\section*{Near-contact divergence of conductivity in dense arrays}

\subsection*{Result}

Perfectly conducting inclusions of radius $a$ sit in a matrix of thermal conductivity $k_m$. The smallest distance between neighbouring surfaces is $h>0$, so the lattice period is $L=2a+h$. As $h/a\to0$, the effective conductivity $k_{\mathrm{eff}}$ obeys
\begin{equation}
\frac{k_{\mathrm{eff}}}{k_m}=\pi\sqrt{\frac{a}{h}}+O(1)
\qquad\text{(square array of parallel cylinders)},
\label{eq:cyl}
\end{equation}
\begin{equation}
\frac{k_{\mathrm{eff}}}{k_m}=\frac{\pi}{2}\ln\frac{a}{h}+O(1)
\qquad\text{(simple cubic array of spheres)}.
\label{eq:sph}
\end{equation}
For cylinders, $k_{\mathrm{eff}}$ refers to heat flow perpendicular to the axes. The symbol $O(1)$ denotes a term that stays bounded as $h/a\to0$.

\subsection*{Premises}

\begin{enumerate}
\item Heat conduction is steady and follows Fourier's law, with constant $k_m$ and no heat sources.
\item Each inclusion is isothermal, and the net heat flow out of it is zero.
\item Temperature is continuous at the surfaces of the inclusions.
\item The array is infinite and periodic. The temperature $T$ rises by $\Delta T$ per period along the lattice direction $x$ and is periodic in the other lattice directions.
\end{enumerate}

Let $d=2$ for cylinders, with all quantities taken per unit length of cylinder, and $d=3$ for spheres. If $Q$ is the magnitude of the heat flow through one cell, $k_{\mathrm{eff}}$ is defined by
\begin{equation}
\frac{Q}{L^{d-1}}=k_{\mathrm{eff}}\,\frac{\Delta T}{L}.
\label{eq:def}
\end{equation}
The fourfold symmetry of the lattices makes the conductivity tensor isotropic in the plane ($d=2$) or in space ($d=3$), so the choice of lattice direction does not matter.

\subsection*{Proof}

\paragraph{Step 1: reduction to one cell.}
Take the cell $0<x<L$ between the centres of two neighbours, with cross-section $S=(-L/2,L/2)^{d-1}$. Let $r$ be the distance from the line of centres, and put
\begin{equation}
s(r)=\begin{cases}\sqrt{a^2-r^2},& r\le a,\\ 0,& r>a,\end{cases}
\qquad H(r)=L-2s(r).
\end{equation}
The matrix fills the region $\Omega$ given by $s<x<L-s$. Solve Laplace's equation in $\Omega$ with $T=0$ on the left boundary $x=s$, $T=\Delta T$ on the right boundary $x=L-s$, and adiabatic lateral faces. Extend the solution oddly about $x=0$, by $T(x+L)=T(x)+\Delta T$ along $x$, and evenly across the lateral faces. The extension is harmonic throughout the matrix and constant on each inclusion. Since $T$ minus its value on an inclusion is odd about the mid-plane of that inclusion, the heat entering on one side leaves on the other, and the net flow is zero. The extension therefore satisfies all the premises.

It is the solution up to a constant. The difference $w$ of two solutions is periodic, constant on each inclusion and free of net flow from it. Green's identity then gives $\int|\nabla w|^2\,dV=0$ over a period of the matrix, which is connected because $h>0$.

\paragraph{Step 2: energy and minimum principle.}
The divergence theorem gives $\int_\Omega k_m|\nabla T|^2\,dV=Q\,\Delta T$, since $T$ vanishes on the left boundary and the lateral faces carry no flux. With \eqref{eq:def},
\begin{equation}
\frac{k_{\mathrm{eff}}}{k_m}=\frac{1}{L^{d-2}\,\Delta T^2}\int_\Omega|\nabla T|^2\,dV .
\label{eq:energy}
\end{equation}
Let $\varphi$ vanish on the left and right boundaries. Green's identity gives $\int_\Omega\nabla T\cdot\nabla\varphi\,dV=0$, hence
\begin{equation}
\int_\Omega|\nabla(T+\varphi)|^2\,dV=\int_\Omega|\nabla T|^2\,dV+\int_\Omega|\nabla\varphi|^2\,dV .
\end{equation}
Every continuous, piecewise smooth trial temperature with the correct values on these two boundaries therefore gives an upper bound when put into \eqref{eq:energy}.

\paragraph{Step 3: lower bound.}
On each line parallel to $x$, the Cauchy--Schwarz inequality gives
\begin{equation}
\Delta T^2=\left(\int_s^{L-s}\frac{\partial T}{\partial x}\,dx\right)^2
\le H\int_s^{L-s}\left(\frac{\partial T}{\partial x}\right)^2dx .
\end{equation}
Since $|\nabla T|^2\ge(\partial T/\partial x)^2$, integration over $S$ yields
\begin{equation}
\frac{k_{\mathrm{eff}}}{k_m}\ge J_d,\qquad
J_d=\frac{1}{L^{d-2}}\int_S\frac{dA}{H}.
\label{eq:lower}
\end{equation}

\paragraph{Step 4: upper bound.}
The slope of $s$ diverges at $r=a$. Replace $s$ by a profile of bounded slope, continued along the tangent at $r=a/\sqrt2$:
\begin{equation}
\sigma(r)=\begin{cases}
\sqrt{a^2-r^2},& r\le a/\sqrt2,\\
\sqrt2\,a-r,& a/\sqrt2<r\le\sqrt2\,a,\\
0,& r>\sqrt2\,a.
\end{cases}
\end{equation}
A circular arc that is concave lies below its tangent, so $\sigma\ge s$. As trial temperature take $0$ for $x\le\sigma$, $\Delta T$ for $x\ge L-\sigma$, and between them $\Delta T\,u$ with
\begin{equation}
u=\frac{x-\sigma}{L-2\sigma},\qquad
\frac{\partial u}{\partial x}=\frac{1}{L-2\sigma},\qquad
\frac{\partial u}{\partial r}=-\frac{(1-2u)\,\sigma'}{L-2\sigma}.
\end{equation}
At fixed $r$, $dx=(L-2\sigma)\,du$ and $\int_0^1(1-2u)^2du=1/3$. Hence
\begin{equation}
\frac{k_{\mathrm{eff}}}{k_m}\le U_d,\qquad
U_d=\frac{1}{L^{d-2}}\int_S\frac{1+\sigma'^2/3}{L-2\sigma}\,dA .
\label{eq:upper}
\end{equation}

\paragraph{Step 5: the bounds differ by a bounded amount.}
For $r\le a/\sqrt2$ the profiles coincide, and the integrands of $U_d$ and $J_d$ differ by $\sigma'^2/(3H)$. There
\begin{equation}
\sigma'^2=\frac{r^2}{a^2-r^2}\le\frac{2r^2}{a^2},\qquad
H=h+\frac{2r^2}{a+s}\ge\frac{r^2}{a},
\end{equation}
so the difference is at most $2/(3a)$. For $r>a/\sqrt2$ we have $\sigma'^2\le1$ and $L-2\sigma\ge(2-\sqrt2)a$, so the integrand of $U_d$ is at most $4/[3(2-\sqrt2)a]$, while that of $J_d$ is positive. The area of $S$ is $L^{d-1}$. Adding the two estimates gives
\begin{equation}
0\le U_d-J_d\le\left[\frac23+\frac{4}{3(2-\sqrt2)}\right]\frac{L}{a}
=\left(2+\frac{2\sqrt2}{3}\right)\frac{L}{a}.
\label{eq:diff}
\end{equation}
Since $L/a\to2$, it follows that $k_{\mathrm{eff}}/k_m=J_d+O(1)$.

\paragraph{Step 6: cylinders.}
The strips $a<|y|<L/2$ have total width $h$ and $H=L$, so they contribute $h/L$. In the remainder put $y=a\sin\theta$:
\begin{equation}
\int_{-\pi/2}^{\pi/2}\frac{a\cos\theta\,d\theta}{L-2a\cos\theta}
=-\frac{\pi}{2}+\frac{L}{2}\int_{-\pi/2}^{\pi/2}\frac{d\theta}{L-2a\cos\theta}.
\end{equation}
With $t=\tan(\theta/2)$, $L-2a=h$ and $L+2a=4a+h$, the last integral becomes
\begin{equation}
4\int_0^1\frac{dt}{h+(4a+h)t^2}
=\frac{4}{\sqrt{h(4a+h)}}\arctan\sqrt{\frac{4a+h}{h}}.
\end{equation}
Therefore
\begin{equation}
J_2=\frac{h}{L}-\frac{\pi}{2}+\frac{2L}{\sqrt{h(4a+h)}}\arctan\sqrt{\frac{4a+h}{h}}.
\label{eq:J2}
\end{equation}
Now write the arctangent as $\pi/2-\arctan\sqrt{h/(4a+h)}$. The part with $\pi/2$ gives
\begin{equation}
\frac{\pi L}{\sqrt{h(4a+h)}}
=\pi\sqrt{\frac{a}{h}}\;\frac{1+h/(2a)}{\sqrt{1+h/(4a)}}
=\pi\sqrt{\frac{a}{h}}+O\!\left(\sqrt{h/a}\right),
\end{equation}
and the other part tends to $-1$. Thus
\begin{equation}
J_2=\pi\sqrt{\frac{a}{h}}-\frac{\pi}{2}-1+O\!\left(\sqrt{h/a}\right),
\end{equation}
which with Step 5 proves \eqref{eq:cyl}.

\paragraph{Step 7: spheres.}
Outside the disc $r<a$ the cross-section has area $L^2-\pi a^2$ and $H=L$. Inside it, $r\,dr=-s\,ds$ gives
\begin{equation}
\int_0^a\frac{2\pi r\,dr}{H}=2\pi\int_0^a\frac{s\,ds}{L-2s}
=\pi\left(\frac{L}{2}\ln\frac{L}{h}-a\right).
\end{equation}
Division by $L$ yields
\begin{equation}
J_3=\frac{\pi}{2}\ln\frac{L}{h}-\frac{\pi a}{L}+1-\frac{\pi a^2}{L^2}.
\end{equation}
As $L\to2a$,
\begin{equation}
J_3=\frac{\pi}{2}\ln\frac{a}{h}+\frac{\pi}{2}\ln2+1-\frac{3\pi}{4}+o(1),
\end{equation}
where $o(1)$ tends to zero. With Step 5 this proves \eqref{eq:sph}. $\square$

\subsection*{Illustration: parallel copper wires in polymer}

Consider a square array of copper wires of radius 5000 nm with gaps of 50 nm, crossed by heat perpendicular to the wires. The model treats the copper as perfectly conducting and assigns the polymer an assumed conductivity of 0.2 W/(m K).

The leading term of \eqref{eq:cyl} gives $k_{\mathrm{eff}}/k_m\approx{}$31.4, that is, $k_{\mathrm{eff}}\approx{}$6.28 W/(m K). The bounds \eqref{eq:J2} and \eqref{eq:upper}, the latter integrated numerically, enclose the ratio:
\begin{equation}
J_2\le\frac{k_{\mathrm{eff}}}{k_m}\le U_2,
\end{equation}
with $J_2={}$28.97 and $U_2={}$29.72. The effective conductivity of the model array therefore lies between 5.79 and 5.94 W/(m K).

The leading term lies above the upper bound. It overestimates the conductivity of the model by at least 5.7 per cent and at most 8.5 per cent. This difference belongs to the bounded term in \eqref{eq:cyl}.

How narrow must the gaps be for the leading term alone to suffice? The plot shows both bounds for the square array of cylinders, divided by $\pi\sqrt{a/h}$, against $h/a$, the only parameter on which these ratios depend. Both curves stay below one over the plotted range and climb towards it as the gap narrows, so the relative error of the leading term shrinks only gradually.

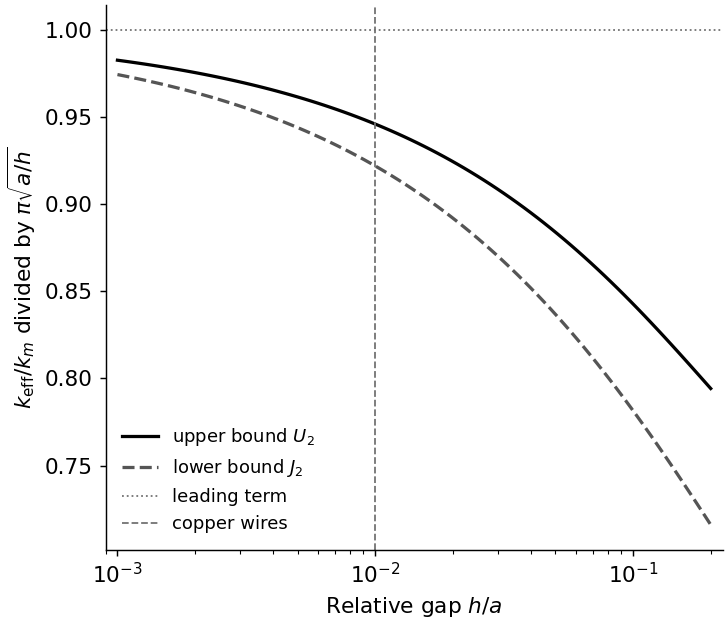

